**Student:** The threshold of an HfO₂ transistor recovers as its traps empty. With freely chosen rates, surely I can fit a recovery of any steepness?

**Lecturer:** Try the smallest mixture, two traps, both filled when the bias is removed at $t=0$. Each empties independently, in one irreversible step, at a constant rate $k_i>0$. While filled, it adds $a_i>0$ to the threshold shift.

**Student:** But a trap empties in a jump. That is infinitely steep.

**Lecturer:** We take the mean over repeated runs, $\Delta V(t)=\sum_i a_ie^{-k_it}$. With weights $w_i=a_i/(a_1+a_2)$ and $x_i=k_it$, the recovered fraction is

$$P=1-\frac{\Delta V(t)}{\Delta V(0)}=\sum_i w_i\,(1-e^{-x_i}).$$

Its two slopes, for $t>0$, are

$$S\equiv\frac{dP}{d\ln t}=\sum_i w_i\,x_ie^{-x_i},\qquad n\equiv\frac{d\ln P}{d\ln t}=\frac SP.$$

The function $xe^{-x}$ has derivative $(1-x)e^{-x}$, so its maximum is $1/e$, at $x=1$. Also, $e^x\ge1+x$ gives $xe^{-x}\le1-e^{-x}$. Averaging both inequalities with our weights yields

$$S\le\frac1e\approx0.368,\qquad n\le1.$$

**Student:** How close do two traps come?

**Lecturer:** Assume model values $a_1=3$ mV, $a_2=2$ mV, $k_1=1000$ s⁻¹ and $k_2=10$ s⁻¹:

| $t$ (ms) | $P$ | $S$ | $n$ |
|---|---|---|---|
| 0.01 | 0.00601 | 0.00598 | 0.995 |
| 1 | 0.383 | 0.225 | 0.586 |
| 10 | 0.638 | 0.0365 | 0.0572 |
| 100 | 0.853 | 0.147 | 0.173 |

As $t\to0$, $n\to1$. Reaching $S=1/e$ requires both terms to peak together, hence equal rates. Whatever the rates, these amplitudes recover at most $(a_1+a_2)\ln10/e=4.24$ mV per decade of time.

**Student:** Then I'll use a million traps.

**Lecturer:** For any normalized, nonnegative distribution $\mu$ of constant rates,

$$P=\int(1-e^{-kt})\,d\mu(k),\qquad S=\int kt\,e^{-kt}\,d\mu(k).$$

Both inequalities hold at each $k$, so again $S\le1/e$ and $S\le P$. The two-trap proof is the general proof.

**Student:** What could be steeper, then?

**Lecturer:** One trap with two serial steps. It changes from configuration A to B at rate $2k$, keeping its charge, then empties at rate $k$. With $x=kt$ and primes for $d/dx$, the probabilities obey $p_A'=-2p_A$ and $p_B'=2p_A-p_B$. Starting in A,

$$p_A=e^{-2x},\qquad p_B=2(e^{-x}-e^{-2x}),$$

$$P=1-p_A-p_B=(1-e^{-x})^2.$$

Hence $S=2xe^{-x}(1-e^{-x})$ and $n=2x/(e^x-1)$. At $x=1$, $S=0.465$ and $n=1.16$: both bounds are broken.

Putting two steps in series lifts the slope above $1/e$, as the plot of $S$ against $t$ shows for $k=k_1=1000$ s⁻¹. The two independent traps of our table, with $k_2=10$ s⁻¹, give two lower peaks, near $t=1/k_1$ and $t=1/k_2$. Raise $k_2$ to $k_1$ and these merge into one peak, which only touches the bound.

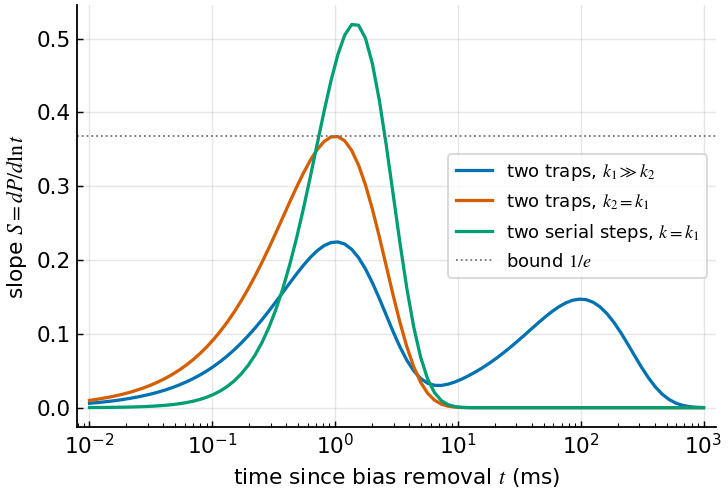

**Student:** So a steeper curve proves serial steps? I can rewrite yours as

$$P=2(1-e^{-x})-(1-e^{-2x}).$$

That is two independent traps of opposite charge, with rates $k$ and $2k$ and weights $2$ and $-1$.

**Lecturer:** Yes, and the mean curve cannot distinguish the two models. Averaging the inequalities required nonnegative weights. Normalization matters too: dividing the recovered voltage by less than the full recoverable shift inflates $S$, though it leaves $n$ unchanged.

**Student:** Then what does a violation prove?

**Lecturer:** That a premise fails. Suppose the defects react irreversibly, their contributions add with one sign, time and recovery are both counted from bias removal, and $P$ is normalized to the full recoverable shift. Then $n>1$ or $S>1/e$ excludes every mixture of independent, single-step, constant-rate reactions. There must be serial steps, coupling between defects such as feedback, or rates that change with time.